\section*{Spheres and cusps in the surface energy of a model wiring metal}

\subsection*{The model}

A grain of a wiring metal is modelled as a face-centred cubic (fcc) crystal with one atom per lattice point. Each atom is bonded to its twelve nearest neighbours, and breaking one bond costs the energy $\varepsilon>0$. The atoms stay at their lattice sites after the cut, and the temperature is zero. The surface energy $\gamma(\mathbf n)$ is the energy per area of a flat face with outward unit normal $\mathbf n$. Its polar plot, the $\gamma$-plot, is the set of points $\mathbf r=\gamma(\mathbf n)\,\mathbf n$.

The cubic lattice constant is $a$. All normals considered first lie in the plane spanned by
\begin{equation}
\hat{\mathbf x}=[1\,0\,0],\qquad \hat{\mathbf v}=\frac{[0\,1\,1]}{\sqrt2},
\end{equation}
and $\theta$ is the angle from $\hat{\mathbf x}$ towards $\hat{\mathbf v}$. Every such face contains the close-packed direction $[0\,1\,\bar1]$, along which the atoms form rows with spacing
\begin{equation}
d=\frac{a}{\sqrt2}.
\end{equation}
Bonds inside a row are never cut. Seen along the rows, the crystal is therefore a two-dimensional lattice of rows at positions $i\,\mathbf g_1+k\,\mathbf g_2$, with integers $i,k$ and
\begin{equation}
\mathbf g_1=d\,\hat{\mathbf v},\qquad
\mathbf g_2=h\,\hat{\mathbf x}+\frac d2\,\hat{\mathbf v},\qquad h=\frac a2 .
\end{equation}
Here $h$ is the height of one (100) layer. Counting each bond once, an atom has one bond along $\mathbf g_1$, two along $\mathbf g_2$ and two along $\mathbf g_2-\mathbf g_1$. These three families contain all the bonds that a face with its normal in this plane can cut.

\subsection*{Counting the cut bonds}

Take coprime integers $q\ge p\ge0$ and keep the rows with
\begin{equation}
f(i,k)=p\,i+q\,k\le 0 .
\end{equation}
The surface repeats after the vector $q\,\mathbf g_1-p\,\mathbf g_2$, whose length is
\begin{equation}
L=\sqrt{\left(q-\tfrac p2\right)^2d^2+p^2h^2}.
\end{equation}
Since $p$ and $q$ are coprime, each integer value of $f$ belongs to exactly one row per period. A bond that raises $f$ by $w$ is cut if it starts at one of the $w$ values $0,-1,\dots,-(w-1)$. The three families raise $f$ by $p$, $q$ and $q-p$, so the number of cut bonds per period and per atom along the row is
\begin{equation}
N=p+2q+2(q-p)=4q-p .
\label{eq:count}
\end{equation}
The cut creates two faces, which inversion maps onto each other, so each carries $\varepsilon/2$ per cut bond. The area per period and per atom along the row is $dL$, hence
\begin{equation}
\gamma=\frac{\varepsilon\,(4q-p)}{2\,d\,L}.
\label{eq:direct}
\end{equation}
The geometry of the period gives $\cos\theta=(q-p/2)\,d/L$ and $\sin\theta=p\,h/L$. Writing $4q-p=4(q-p/2)+p$ turns Eq.~(\ref{eq:direct}) into
\begin{equation}
\gamma(\theta)=\gamma_{100}\cos\theta+\frac{\beta}{h}\,|\sin\theta|,
\qquad
\gamma_{100}=\frac{2\varepsilon}{d^2}=\frac{4\varepsilon}{a^2},
\qquad
\beta=\frac{\varepsilon}{2d}=\frac{\varepsilon}{\sqrt2\,a}.
\label{eq:facet}
\end{equation}
The modulus covers negative angles, because the mirror operation $\hat{\mathbf v}\to-\hat{\mathbf v}$ leaves the lattice unchanged. The ratios $p/q$ are dense between 0 and 1, and $\gamma$ is defined at the remaining angles by continuity.

Each period contains $p$ steps of height $h$. Equation~(\ref{eq:count}) assigns to each step one cut bond per row atom beyond those of the terraces. Half of that bond energy, spread over the length $d$, is the step energy per length $\beta$. The energy per area projected on (100) is $\gamma/\cos\theta=\gamma_{100}+(\beta/h)|\tan\theta|$. It is linear in the step density $|\tan\theta|/h$, so the steps of this model do not interact.

The limit $q=p$ is the (111) face, at $\tan\theta_{111}=\sqrt2$. For $0\le q\le p$ the third family lowers $f$ by $p-q$, the count becomes $p+2q+2(p-q)=3p$, and
\begin{equation}
\gamma(\theta)=\frac{3\,\varepsilon}{2\,d\,h}\sin\theta=\frac{3\sqrt2\,\varepsilon}{a^2}\sin\theta,
\qquad \theta_{111}\le\theta\le\pi-\theta_{111}.
\label{eq:steep}
\end{equation}

\subsection*{From the count to circles and cusps}

For $0\le\theta\le\theta_{111}$, Eq.~(\ref{eq:facet}) is a scalar product,
\begin{equation}
\gamma=\mathbf n\cdot\mathbf C,\qquad
\mathbf C=\gamma_{100}\,\hat{\mathbf x}+\frac{\beta}{h}\,\hat{\mathbf v}
=\frac{\varepsilon}{a^2}\left(4\,\hat{\mathbf x}+\sqrt2\,\hat{\mathbf v}\right).
\end{equation}
A point $\mathbf r=\gamma\mathbf n$ of the plot then satisfies $|\mathbf r|^2=\mathbf r\cdot\mathbf C$, which is the same as
\begin{equation}
\left|\mathbf r-\tfrac12\mathbf C\right|=\tfrac12|\mathbf C|.
\label{eq:circle}
\end{equation}
This is a circle through the origin with diameter $|\mathbf C|=3\sqrt2\,\varepsilon/a^2$. The arc of Eq.~(\ref{eq:steep}) belongs to a second circle through the origin, with the same diameter and its centre on $\hat{\mathbf v}$.

Two arcs meet at (100), where the slope $d\gamma/d\theta$ jumps from $-\beta/h$ to $+\beta/h$. Two arcs also meet at (111), where the slopes from Eqs.~(\ref{eq:facet}) and (\ref{eq:steep}) are $-\sqrt6\,\varepsilon/a^2$ and $+\sqrt6\,\varepsilon/a^2$. Both points are inward cusps. At (011), $\theta=\pi/2$, the plot is smooth within this plane of normals.

The angle $\theta$ is varied in the figure, which shows the surface energy in units of $\varepsilon/a^2$, with each of the three arcs continued beyond its own range. At every angle shown, $\gamma$ is the highest of the three curves. The cusps at (100) and (111) are the points where the highest curve changes, and each arc by itself passes smoothly through them.

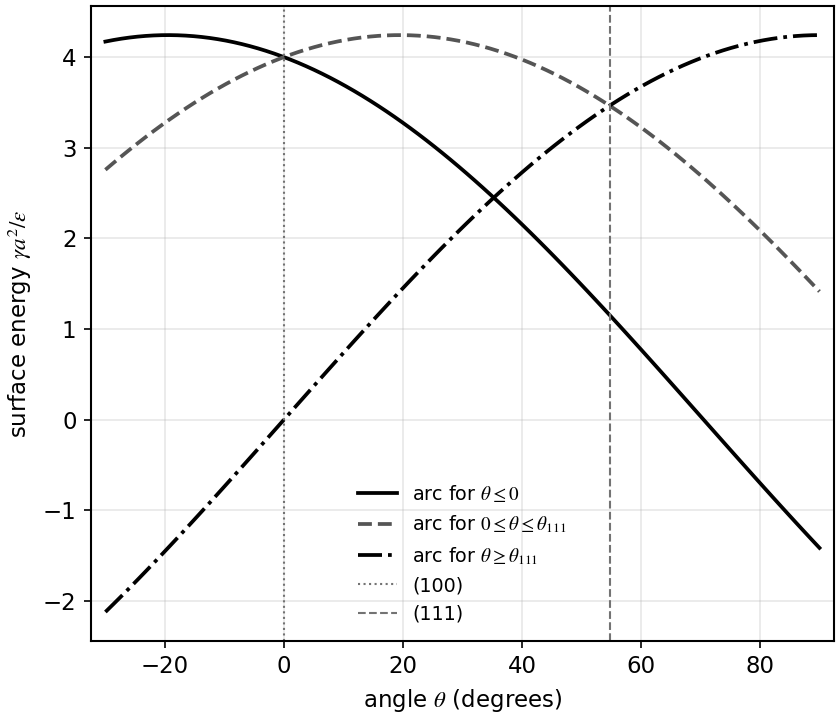

\subsection*{Numbers}

The lattice constant is assumed to be $a=0.4$~nm and the bond energy is assumed to be $\varepsilon=0.5$~eV. The step energy is then $\beta=0.884$~eV/nm. The results belong to this model metal.

\begin{center}
\begin{tabular}{lccc}
Face & $(p,q)$ & $\theta$ (degrees) & $\gamma$ (J/m$^2$)\\
\hline
(1\,0\,0) & (0,\,1) & 0 & 2.00\\
(9\,1\,1) & (1,\,5) & 8.9 & 2.09\\
(4\,1\,1) & (2,\,5) & 19.5 & 2.12\\
(1\,1\,1) & (1,\,1) & 54.7 & 1.73\\
(0\,1\,1) & (2,\,1) & 90.0 & 2.12\\
\end{tabular}
\end{center}

On (9\,1\,1) the steps lie 1.27 nm apart, measured along the terrace. The terraces contribute 1.98 J/m$^2$ and the steps 0.110 J/m$^2$. The direct count of Eq.~(\ref{eq:direct}), with $4q-p=4\cdot5-1$ cut bonds, gives the same total, 2.09 J/m$^2$. The (4\,1\,1) normal is parallel to $\mathbf C$, so this face has the highest energy on its arc.

\subsection*{The general statement}

Take any Bravais lattice with one atom per primitive cell of volume $\Omega$. Let $B$ be a finite set of bond vectors that contains one member of each pair $\pm\mathbf b$, with bond energies $\varepsilon_{\mathbf b}>0$. A face parallel to lattice planes of spacing $\delta$ has $\delta/\Omega$ atoms per area in each plane. A bond $\mathbf b$ connects planes that are $|\mathbf n\cdot\mathbf b|/\delta$ spacings apart, so that many planes on one side of the cut lose this bond. The number of cut bonds per area is the product, $|\mathbf n\cdot\mathbf b|/\Omega$. Sharing the energy between the two faces gives
\begin{equation}
\gamma(\mathbf n)=\frac{1}{2\Omega}\sum_{\mathbf b\in B}\varepsilon_{\mathbf b}\,|\mathbf n\cdot\mathbf b| .
\label{eq:general}
\end{equation}
Directions that are not normal to lattice planes follow by continuity.

\paragraph{Spheres.} As long as no product $\mathbf n\cdot\mathbf b$ changes its sign $s_{\mathbf b}=\pm1$, the energy is
\begin{equation}
\gamma=\mathbf n\cdot\mathbf C_s,\qquad
\mathbf C_s=\frac1{2\Omega}\sum_{\mathbf b\in B}\varepsilon_{\mathbf b}\,s_{\mathbf b}\,\mathbf b .
\end{equation}
The step that led to Eq.~(\ref{eq:circle}) now gives a sphere through the origin with diameter vector $\mathbf C_s$. Since $|x|$ is the larger of $x$ and $-x$, $\gamma(\mathbf n)$ is the maximum of $\mathbf n\cdot\mathbf C_s$ over all choices of signs. The $\gamma$-plot is thus the outer envelope of these spheres.

\paragraph{Cusps.} Tilt the normal from $\mathbf n_0$ towards a perpendicular unit vector $\mathbf t$, so that $\mathbf n=\mathbf n_0\cos\theta+\mathbf t\sin\theta$. A bond with $\mathbf n_0\cdot\mathbf b=0$ contributes a term proportional to $|\sin\theta|$, and the slope jumps at $\theta=0$ by
\begin{equation}
\Delta\gamma'=\frac1\Omega\sum_{\mathbf b\cdot\mathbf n_0=0}\varepsilon_{\mathbf b}\,|\mathbf t\cdot\mathbf b| .
\label{eq:jump}
\end{equation}
The cusps therefore lie on the great circles $\mathbf n\cdot\mathbf b=0$.

\paragraph{Facet law.} Suppose that a rotation axis of order two or higher along $\mathbf n_0$ leaves the lattice and the bond energies unchanged. The bonds that cross the facet, each oriented outwards and weighted with $\varepsilon_{\mathbf b}$, then add up to a vector along $\mathbf n_0$. Until another product $\mathbf n\cdot\mathbf b$ changes sign, these bonds contribute $\gamma_0\cos\theta$, where $\gamma_0=\gamma(\mathbf n_0)$. The remaining part is $(\beta/h)|\sin\theta|$ with $\beta/h=\Delta\gamma'/2$, where $h$ is the step height on that facet.

\subsection*{Comparison with the model}

For the fcc model, $\Omega=a^3/4$, and $B$ consists of the six vectors $\frac a2(1,\pm1,0)$, $\frac a2(1,0,\pm1)$ and $\frac a2(0,1,\pm1)$. Let $n_1\ge n_2\ge n_3\ge0$ be the moduli of the components of $\mathbf n$ in descending order. Because $|x+y|+|x-y|$ is twice the larger of $|x|$ and $|y|$, Eq.~(\ref{eq:general}) becomes
\begin{equation}
\gamma(\mathbf n)=\frac{\varepsilon}{a^2}\,(4n_1+2n_2).
\label{eq:full}
\end{equation}
The full plot consists of parts of 24.0 spheres, whose diameter vectors are the permutations of $(\pm4,\pm2,0)\,\varepsilon/a^2$.

\begin{itemize}
\item \emph{Arcs.} For $0\le\theta\le\theta_{111}$ the normal is $(\cos\theta,\ \sin\theta/\sqrt2,\ \sin\theta/\sqrt2)$, and Eq.~(\ref{eq:full}) reproduces Eq.~(\ref{eq:facet}). The plane of these normals cuts the sphere of $(4,2,0)\,\varepsilon/a^2$ in a circle whose diameter vector is the projection $\mathbf C$.
\item \emph{Cusp at (100).} With $\mathbf t=\hat{\mathbf v}$, the bond $\frac a2(0,1,1)$ alone contributes to Eq.~(\ref{eq:jump}). It gives $\Delta\gamma'=2\sqrt2\,\varepsilon/a^2=2\beta/h$, as in the model.
\item \emph{Cusp at (111).} With $\mathbf t=(-2,1,1)/\sqrt6$, the bonds $\frac a2(1,-1,0)$ and $\frac a2(1,0,-1)$ give $\Delta\gamma'=2\sqrt6\,\varepsilon/a^2$, again as in the model. The step height $a/\sqrt3$ then yields the step energy $\sqrt2\,\varepsilon/a$, twice that on (100).
\item \emph{No cusp at (011) in this plane.} The bond $\frac a2(0,1,-1)$ is perpendicular to the normal and also to $\mathbf t=\hat{\mathbf x}$, so the jump is zero. A tilt towards $[0\,1\,\bar1]$ makes it positive.
\end{itemize}

\subsection*{Two consequences}

\paragraph{Step direction.} Tilting (100) towards $[0\,1\,0]$ produces steps along $[0\,0\,1]$. For angles up to $\pi/4$, Eq.~(\ref{eq:full}) gives $\gamma=(\varepsilon/a^2)(4\cos\theta+2|\sin\theta|)$. With $h=a/2$ the step energy is $\varepsilon/a=1.25$~eV/nm, larger than that of the close-packed step by the factor $\sqrt2$.

\paragraph{Faceting.} Let a flat face of area $A$ break up into facets of areas $A_j$ and normals $\mathbf n_j$ with the same boundary, so that $\sum_jA_j\mathbf n_j=A\mathbf n$. Edge energies are left out. If $\mathbf C_s$ is the diameter vector that gives $\gamma(\mathbf n)$, the envelope property implies
\begin{equation}
\sum_jA_j\,\gamma(\mathbf n_j)\ \ge\ \sum_jA_j\,\mathbf n_j\cdot\mathbf C_s=A\,\gamma(\mathbf n).
\end{equation}
Faceting cannot lower the energy in a pair-bond model with positive bond energies. Equality holds if all facets lie on the same sphere as the original face. For (9\,1\,1), the relation $(9,1,1)=8\,(1,0,0)+(1,1,1)$ describes a break-up into (100) and (111) facets. The total area grows by 6.8 percent, while the surface energy stays the same.